# Two energies or four?

Put a molecule in a magnetic field, and its electrons partly shield each nucleus. To compute this effect, one can ask how the energy $E$ responds when the field $b$ and the nucleus's own magnetism $m$ change together. That response is a mixed derivative, and it can be estimated from energies alone.

The full recipe takes four, one for each combination of signs, with both quantities set to a step size $h$:

$$\frac{E(h,h)-E(h,-h)-E(-h,h)+E(-h,-h)}{4h^2}$$

If reversing both $b$ and $m$ leaves the energy unchanged, the four energies form two equal pairs. Half the work can then be skipped:

$$\frac{E(h,h)-E(-h,h)}{2h^2}$$

The figure tries both recipes on a model energy, that of two independent electrons on a uniform ring. Here $b$ and $m$ are expressed as angles, and $t$ sets the energy scale. A built-in angle $\varphi_0$ spoils the symmetry, much as a forgotten background field would. A perfect estimate has height 1.

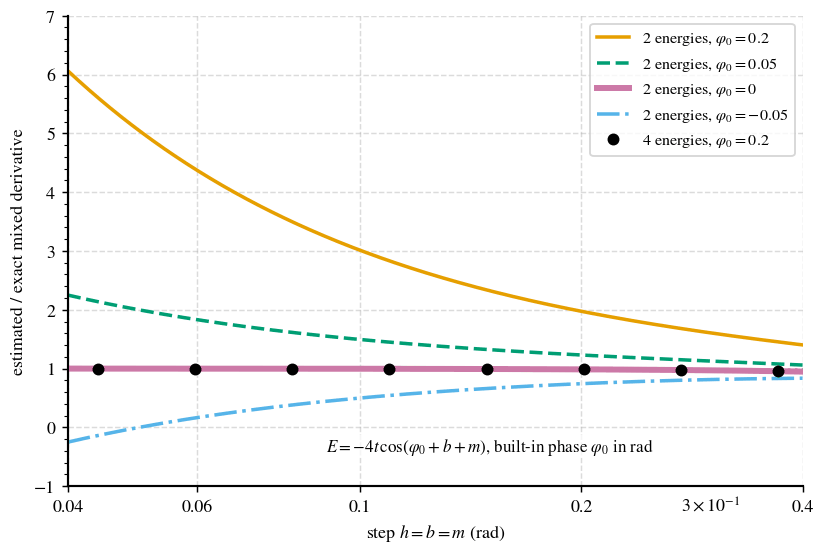

## What the step size does

Follow the orange curve from right to left. At $h=0.2$ it lies about 1 too high, and at $h=0.1$ about 2 too high. Halving the step has doubled the error.

The reason is that the energy now has a slope in $b$ alone. This slope adds about $2h$ times itself to the difference of the two energies, while the wanted response adds only $2h^2$ times itself. After division by $2h^2$, the unwanted part grows as $1/h$. For small angles and steps, the ratio is roughly

$$1+\frac{\varphi_0}{h}.$$

The light-blue curve puts this to the test. With a negative $\varphi_0$, the two contributions should cancel when the step matches the size of the built-in angle. Find where the curve passes through zero and compare that step with the legend. To the left of it, the shortcut even gets the sign of the response wrong.

## What the extra energies buy

The black dots have the same built-in angle as the orange curve, yet they lie on the pink one, where that angle is zero. The two extra energies contain the same slope in $b$ with the opposite sign of $m$, so it drops out. What remains is the ordinary error of a finite step, which bends dots and pink curve slightly downward at the right edge and fades as $h$ shrinks.

At that edge, the teal and pink curves miss 1 by similar amounts, on opposite sides. A single large step therefore can't tell a broken symmetry from a harmless step error. A smaller step can: pink settles, teal runs away.

A third energy gives a more direct check. Compare $E(h,h)$ with $E(-h,-h)$: if they differ by more than the numerical noise, find out why before paying for the fourth. If a forgotten field is to blame, remove it, and two energies are enough; four would accurately describe a molecule with that field still on. If the asymmetry belongs to the system you want to study, use all four.